Critical product of a short solder joint

Electrons that cross a solder joint push its atoms toward the anode end. If neither end lets atoms through, the atoms collect at the anode end and are missing at the cathode end, and the resulting stress gradient pushes them back. The joint comes to rest if it can sustain the stress difference that this balance requires.

**Premises and conventions**

The joint is a uniform column of height L. The coordinate x runs from the cathode end, x = 0, where electrons enter, to the anode end, x = L. The current density j and the effective charge number Z* are magnitudes, and e is the elementary charge. With resistivity ρ, the electric field has magnitude ρj, and the net electromigration force on an atom is

F = Z* e ρ j, directed toward +x.

The stress σ is hydrostatic and counted positive in tension. Temperature T, current density and material parameters are uniform along the joint, and both ends block atoms. Vacancies are in local equilibrium, so the chemical potential of an atom of volume Ω is μ = μ₀ − Ωσ. With atomic diffusivity D and Boltzmann constant k, the atom flux is

J = (D/(ΩkT)) (F + Ω ∂σ/∂x).

The largest end-to-end stress difference that the joint can sustain is Δσ_max. Up to this limit the response is elastic: an added atom concentration δC lowers the stress by BΩ δC, where B is an effective modulus.

**The balance**

At rest J = 0 everywhere, which gives

∂σ/∂x = −G, with G = Z* e ρ j/Ω.

The stress falls from the cathode end to the anode end. Blocking ends conserve the number of atoms, so the mean stress keeps its initial value σ₀, and the profile at rest is

σ(x) = σ₀ + G(L/2 − x).

The cathode end is more tensile than the mean and the anode end more compressive, by GL/2 each. The end-to-end difference is

Δσ = σ(0) − σ(L) = Z* e ρ j L/Ω.

A uniform initial stress σ₀ cancels from it. The requirement Δσ < Δσ_max becomes

jL < (jL)_c = Ω Δσ_max/(Z* e ρ).

**The approach to balance**

The criterion is sufficient only if the stress difference does not overshoot its final value. Conservation of atoms, ∂C/∂t = −∂J/∂x, together with the elastic response gives

∂σ/∂t = BΩ ∂J/∂x = κ ∂²σ/∂x², with κ = DBΩ/(kT).

Let the current be switched on at t = 0 in a joint with uniform stress σ₀. The departure from the final profile is a sum of terms cos(nπx/L), each of which has zero slope at both ends and decays as exp(−n²π²κt/L²). Since

L/2 − x = Σ (4L/(n²π²)) cos(nπx/L), n = 1, 3, 5, …,

the end-to-end difference at time t is

Δσ(t) = GL [1 − S(t/τ)],

S(θ) = (8/π²) Σ exp(−n²θ)/n², n = 1, 3, 5, …, with τ = L²/(π²κ).

The sum of 1/n² over odd n is π²/8, so S(0) = 1 and the difference starts from zero. Each term of S decreases with time, so Δσ(t) rises steadily toward GL and never exceeds it. Below the critical product, atoms move during the transient, the flux then decays to zero, and the limit is not reached. Above the critical product, the limit is reached after a finite time.

**The reference joint**

Consider a model solder joint of height 100 µm that carries a current density of 2 × 10⁷ A/m² at 380 K. Its assumed parameters are Ω = 0.027 nm³, Z* = 15, ρ = 1.3 × 10⁻⁷ Ω m (here Ω m denotes ohm metre) and Δσ_max = 30 MPa. The formulas give

(jL)_c = 2590 A/m,

jL = 2000 A/m,

Δσ = 23.1 MPa.

A convenient measure of the load is the utilisation

u = jL/(jL)_c = Z* e ρ j L/(Ω Δσ_max).

The reference joint has u = 0.771. This is below 1, so the joint comes to rest.

**Question**

One condition of the reference joint is changed at a time. Parameters that are not mentioned keep their values. Does u rise, fall or stay the same, by how much, and does the joint still come to rest?

(a) The height is raised to 150 µm at fixed current density.

(b) The height is raised to 150 µm at fixed voltage across the solder.

(c) The diameter is reduced by 20 percent at fixed total current.

(d) The temperature is raised to 420 K at fixed current density.

(e) The current is reversed after the joint has come to rest.

**Prediction by reasoning**

(a) The force on each atom is unchanged, and so is the stress gradient that balances it. The same gradient now extends over a greater height, so the stress difference and u rise in proportion to L.

(b) The voltage across the solder is V = ρjL. Substitution into the stress difference gives

Δσ = Z* e V/Ω.

Neither the height nor the resistivity remains. The taller joint carries a smaller current density and has a gentler stress gradient, but the gradient acts over a greater height. The two changes cancel, and u stays the same.

(c) The same current passes through a smaller area. The current density varies as the inverse square of the diameter, so u rises by more than the fractional loss of diameter. The height plays no part in this change.

(d) Two effects of temperature have to be separated. In the model the resistivity increases with temperature. At fixed current density this strengthens the field and the force, so u rises. The diffusivity also increases, but D multiplies the whole flux and cancels when J = 0. It alters the time needed to reach balance and leaves the balance itself unchanged.

(e) The force changes sign and keeps its magnitude. The final stress profile is therefore mirrored: the end that was more tensile becomes more compressive. The magnitude of the final difference, and with it u, stays the same.

**Prediction by calculation**

(a) The utilisation is multiplied by 1.50, which gives u = 1.16. This exceeds 1, so the joint does not come to rest within its limit. The greatest height allowed at this current density is

L_c = (jL)_c/j = 130 µm.

The time at which the limit is reached follows from 1 − S(t/τ) = 1/u. The root is t = 1.79 τ, where τ belongs to the taller joint.

(b) The reference voltage is 0.260 mV. At this voltage the taller joint carries 1.33 × 10⁷ A/m², and its utilisation is again u = 0.771. The limit expressed as a voltage is

V_c = Ω Δσ_max/(Z* e) = 0.337 mV.

The balance is unchanged, but the approach to it is slower: τ varies as L² and is multiplied by 2.25.

(c) With a fractional reduction s of the diameter, the utilisation is multiplied by 1/(1 − s)². The factor is 1.56, and u = 1.21. The limit is passed. It is reached at t = 1.56 τ, where τ has its reference value because neither L nor κ has changed. Setting u/(1 − s)² = 1, with u the reference value, gives the reduction at which the joint is at its limit:

s_c = 1 − √u = 12.2 percent.

(d) Let the resistivity follow ρ(T) = ρ(T₀)[1 + a(T − T₀)], with T₀ the reference temperature and an assumed coefficient a = 0.003 K⁻¹. The utilisation is multiplied by 1.12, which gives u = 0.864. The joint still comes to rest, with a smaller margin.

For the rate, let D be proportional to exp(−Q/(kT)) with an assumed activation energy Q = 0.8 eV. Since τ is proportional to T/D at fixed B, Ω and L,

τ(T)/τ(T₀) = (T/T₀) exp[(Q/k)(1/T − 1/T₀)].

The ratio is 0.108. The hotter joint thus approaches a larger stress difference in a shorter time. At fixed voltage the change in resistivity would drop out of u, as in (b), while the change in τ would remain.

(e) Reversal replaces G by −G. Since the stress equation is linear, the response to this step of −2G is added to the stress difference GL already present:

Δσ(t) = GL − 2GL[1 − S(t/τ)] = −GL[1 − 2S(t/τ)],

with t counted from the reversal. The difference runs from 23.1 MPa to −23.1 MPa, a change of −46.3 MPa. It passes through zero when S = 1/2, at t = 0.485 τ. Because S falls from 1 to 0, the magnitude of the difference never exceeds GL. If Δσ_max applies equally to both signs of the difference, the reversed joint stays within its limit throughout the change and comes to rest again.

**Summary of the responses**

Change | Effect on u | New u | Comes to rest?
(a) taller, fixed j | rises as L | 1.16 | no
(b) taller, fixed V | none | 0.771 | yes
(c) thinner, fixed current | rises as 1/diameter² | 1.21 | no
(d) hotter, fixed j | rises as ρ | 0.864 | yes
(e) current reversed | none | 0.771 | yes

The comparison of (a) with (b) shows why a change of height has no definite effect until the electrical condition is stated. At fixed current density the height sets the stress difference; at fixed voltage it cancels. The numerical values belong to the model joint with the assumed parameters, while the scalings follow from the stated premises.

At fixed current density u rises in proportion to the height, whereas at fixed voltage it stays the same, as the plot of u against L shows for j = 2 × 10⁷ A/m² and V = 0.260 mV, with the temperature and material parameters of the reference joint. The two lines cross at the reference height of 100 µm, and only the rising one reaches the limit u = 1, at L_c = 130 µm.

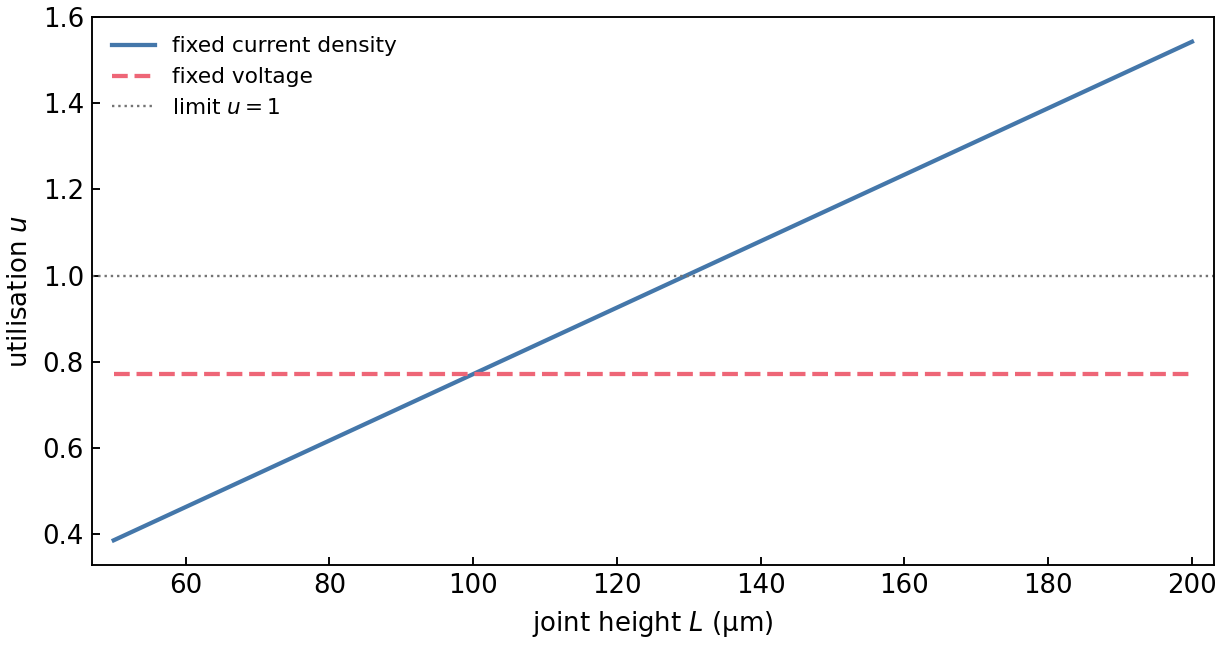

